\section*{Magnetic-dipole strengths within $4f^N$: the assumed $g$ factors}

\subsection*{Statement}

Consider two different levels of a $4f^N$ configuration with a rotationally invariant Hamiltonian: an upper level $\psi J$ and a lower level $\psi'J'$, separated by $\hbar\omega$. In intermediate coupling they are superpositions of states $|\gamma SLJ\rangle$ with real coefficients $c_{\gamma SL}$ and $c'_{\gamma SL}$, where $\gamma$ distinguishes repeated terms. Units are SI, angular momenta are in units of $\hbar$, and $|\langle J\|T\|J'\rangle|^2$ is the sum of $|\langle JM|T_q|J'M'\rangle|^2$ over $M$, $M'$ and $q$.

For the magnetic moment $-\mu_B(\mathbf L+2\mathbf S)$ the line strength is
\begin{equation}
S_{\rm MD}=\mu_B^2\Bigl|\sum_{\gamma SL}c_{\gamma SL}\,c'_{\gamma SL}\,
\langle\gamma SLJ\|\mathbf L+2\mathbf S\|\gamma SLJ'\rangle\Bigr|^2 .
\label{eq:strength}
\end{equation}
The squared reduced element within a term is $g_J^2J(J+1)(2J+1)$ for $J'=J>0$, $R_J$ for $J'=J-1$, $R_{J+1}$ for $J'=J+1$, and zero otherwise. Here
\begin{equation}
g_J=1+p_J,\qquad p_J=\frac{J(J+1)+S(S+1)-L(L+1)}{2J(J+1)},
\label{eq:lande}
\end{equation}
\begin{equation}
R_J=\frac{[(S+L+1)^2-J^2]\,[J^2-(L-S)^2]}{4J}.
\label{eq:R}
\end{equation}
In a homogeneous, isotropic, transparent, nonmagnetic and nondispersive medium of refractive index $n$, the emission rate and the absorption oscillator strength are
\begin{equation}
A=\frac{\mu_0n^3\omega^3S_{\rm MD}}{3\pi\hbar c^3(2J+1)},\qquad
f=\frac{2\omega\,n\,m_e\,S_{\rm MD}}{3\hbar e^2c^2(2J'+1)},
\label{eq:rate}
\end{equation}
with $f$ defined through the cross-section by $\int\sigma\,d\omega=\pi e^2f/(2\varepsilon_0m_ec)$.

The assumption examined here is that the orbital and spin $g$ factors are $g_L=1$ and $g_S=2$. Replace the moment by $-\mu_B\mathbf G$, with
\begin{equation}
\mathbf G=g_L\mathbf L+g_S\mathbf S,\qquad g_L=1-\kappa,\qquad g_S=2+\epsilon .
\label{eq:G}
\end{equation}
Let $\kappa$ and $\epsilon$ be the same for all terms, and hold the energies and coefficients of the levels fixed. Every strength between different levels then becomes
\begin{equation}
\widetilde S_{\rm MD}=(1+\epsilon+\kappa)^2\,S_{\rm MD}.
\label{eq:result}
\end{equation}
The first relative correction is $2(\epsilon+\kappa)$, whatever the intermediate-coupling coefficients are.

\subsection*{Proof}

\paragraph{Where the assumption enters.}
Since $\mathbf J=\mathbf L+\mathbf S$, we have $\mathbf G=g_L\mathbf J+(g_S-g_L)\mathbf S$. Both $\mathbf J$ and $\mathbf S$ are diagonal in $\gamma$, $S$ and $L$, so the amplitude is a single sum over terms, as in Eq.~\eqref{eq:strength}. Moreover, $\mathbf J$ is diagonal in $J$, with the same reduced element in every term. Hence
\begin{equation}
\begin{split}
\langle\psi J\|\mathbf G\|\psi'J'\rangle
={}&g_L\,\delta_{JJ'}\sqrt{J(J+1)(2J+1)}\sum_{\gamma SL}c_{\gamma SL}\,c'_{\gamma SL}\\
&+(g_S-g_L)\sum_{\gamma SL}c_{\gamma SL}\,c'_{\gamma SL}\,
\langle\gamma SLJ\|\mathbf S\|\gamma SLJ'\rangle .
\end{split}
\label{eq:split}
\end{equation}
For different levels the first line vanishes: through the Kronecker symbol if $J\ne J'$, and through orthogonality if $J=J'$. The assumption therefore enters a transition amplitude at one place, in setting $g_S-g_L=1$. Restoring $g_S-g_L=1+\epsilon+\kappa$ and squaring proves Eq.~\eqref{eq:result}.

\paragraph{The elements within a term.}
By the projection theorem, $\mathbf S$ acts as $p_J\mathbf J$ within a level $\gamma SLJ$. The Land\'e factor is thus
\begin{equation}
\tilde g_J=g_L+(g_S-g_L)\,p_J ,
\label{eq:gnew}
\end{equation}
which reduces to Eq.~\eqref{eq:lande} for $\epsilon=\kappa=0$. Between different $J$, the elements of $\mathbf L+2\mathbf S$ equal those of $\mathbf S$. Inserting a complete set of states in $\mathbf S^2$ and summing over $M$ gives, for $J>0$,
\begin{equation}
R_J+R_{J+1}+p_J^2\,J(J+1)(2J+1)=(2J+1)S(S+1).
\label{eq:closure}
\end{equation}
Starting from $R_{L+S+1}=0$, this fixes each $R_J$ in descending order. Expression~\eqref{eq:R} has that starting value and satisfies Eq.~\eqref{eq:closure} on substitution.

\paragraph{The medium.}
A volume $\mathcal V$ holds $\mathcal Vn^3\omega^2/(\pi^2c^3)$ modes per unit $\omega$, each with mean-square vacuum field $\mu_0\hbar\omega/(2\mathcal V)$. The golden rule multiplies their product by $2\pi/\hbar^2$ and by the orientation-averaged squared moment $S_{\rm MD}/[3(2J+1)]$, which gives $A$. The Einstein relation
\begin{equation}
\int\sigma\,d\omega=\frac{2J+1}{2J'+1}\,\frac{\pi^2c^2}{n^2\omega^2}\,A
\label{eq:einstein}
\end{equation}
then gives $f$. Neither step involves $g_L$ or $g_S$. Both $A$ and $f$ thus acquire the factor in Eq.~\eqref{eq:result}, while their powers of $n$ and the ratios of magnetic-dipole rates are unchanged.

\subsection*{Size for Eu$^{3+}$ ${}^5D_0\to{}^7F_1$}

Model the two levels of $4f^6$ with one ${}^5D$ term and the ${}^7F$ term:
\begin{equation}
\begin{split}
|\psi\,0\rangle&=\cos\theta_0\,|{}^5D_0\rangle-\sin\theta_0\,|{}^7F_0\rangle,\\
|\psi'\,1\rangle&=\cos\theta_1\,|{}^7F_1\rangle+\sin\theta_1\,|{}^5D_1\rangle .
\end{split}
\label{eq:states}
\end{equation}
Equation~\eqref{eq:R} gives $R_1^D=$~6 for ${}^5D$ and $R_1^F=$~12 for ${}^7F$. With phases chosen so that the two reduced elements have the same sign,
\begin{equation}
S_{\rm MD}=\mu_B^2\Bigl(\sqrt{R_1^D}\,\cos\theta_0\sin\theta_1-\sqrt{R_1^F}\,\sin\theta_0\cos\theta_1\Bigr)^2 .
\label{eq:eu}
\end{equation}

Schwinger's result for the electron moment, to first order in the fine-structure constant $\alpha$, is $\epsilon=\alpha/\pi$. It raises the strength by $2\alpha/\pi$, or 0.465\,\%, independently of the mixing angles.

For absolute values, take the assumed model parameters $\theta_0=$~0.25~rad, $\theta_1=$~0.2~rad, $\omega/(2\pi c)=$~17000~cm$^{-1}$ and $n=$~1.5. Represent a host that reduces the orbital moment by an assumed $\kappa=$~0.01. Both terms have $L=S$, so $p_1=1/2$, and Eq.~\eqref{eq:gnew} gives the lower level the Land\'e factor $\tilde g_1=(3+\epsilon-\kappa)/2$. The model yields:

\begin{center}
\begin{tabular}{ccccc}
\hline
$\epsilon$ & $\kappa$ & $\widetilde S_{\rm MD}/\mu_B^2$ & $A$ (s$^{-1}$) & $\tilde g_1$\\
\hline
0 & 0 & 0.1357 & 60.71 & $3/2$\\
$\alpha/\pi$ & 0 & 0.1364 & 61.00 & 1.5012\\
$\alpha/\pi$ & 0.01 & 0.1391 & 62.22 & 1.4962\\
\hline
\end{tabular}
\end{center}

In the last row the rate exceeds that of the first by 2.480\,\%. The first correction $2(\epsilon+\kappa)$ contributes 2.465\,\%, and the remainder $(\epsilon+\kappa)^2$ contributes 0.015\,\%. Reducing the orbital moment lowers the Land\'e factor but strengthens the line, because the former depends on $g_S+g_L$ and the latter on $g_S-g_L$.

Restoring $g_L=1-\kappa$ and $g_S=2+\epsilon$ multiplies the rate by $(1+\epsilon+\kappa)^2$ and the Land\'e factor $\tilde g_1$ by $1+(\epsilon-\kappa)/3$; the figure shows both relative changes against $\kappa$, with $\epsilon=\alpha/\pi$ and the energies and coefficients of the levels held fixed. The rate rises about six times as fast as the Land\'e factor falls, and neither curve depends on the mixing angles. The first correction $2(\epsilon+\kappa)$ stays close to the full result, giving 20.5\,\% against 21.5\,\% even at $\kappa=$~0.1.

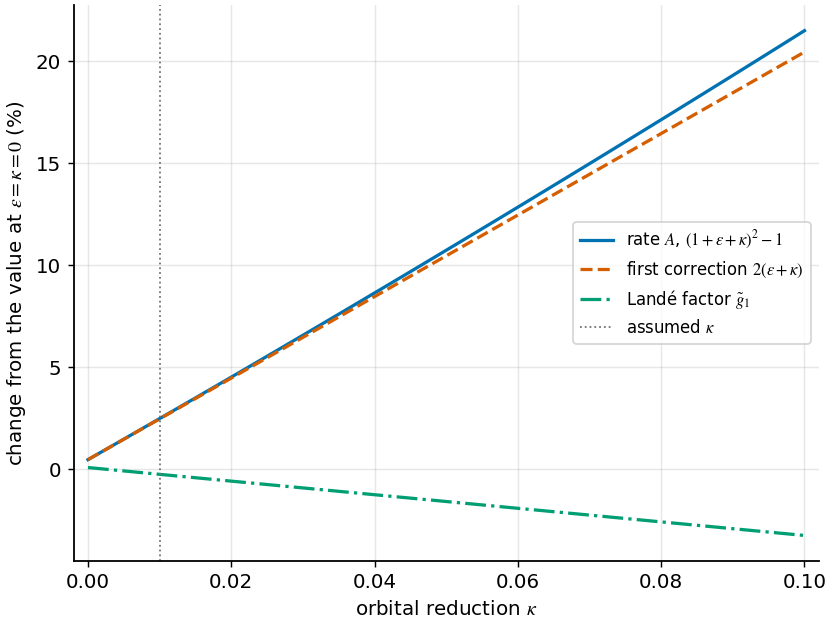

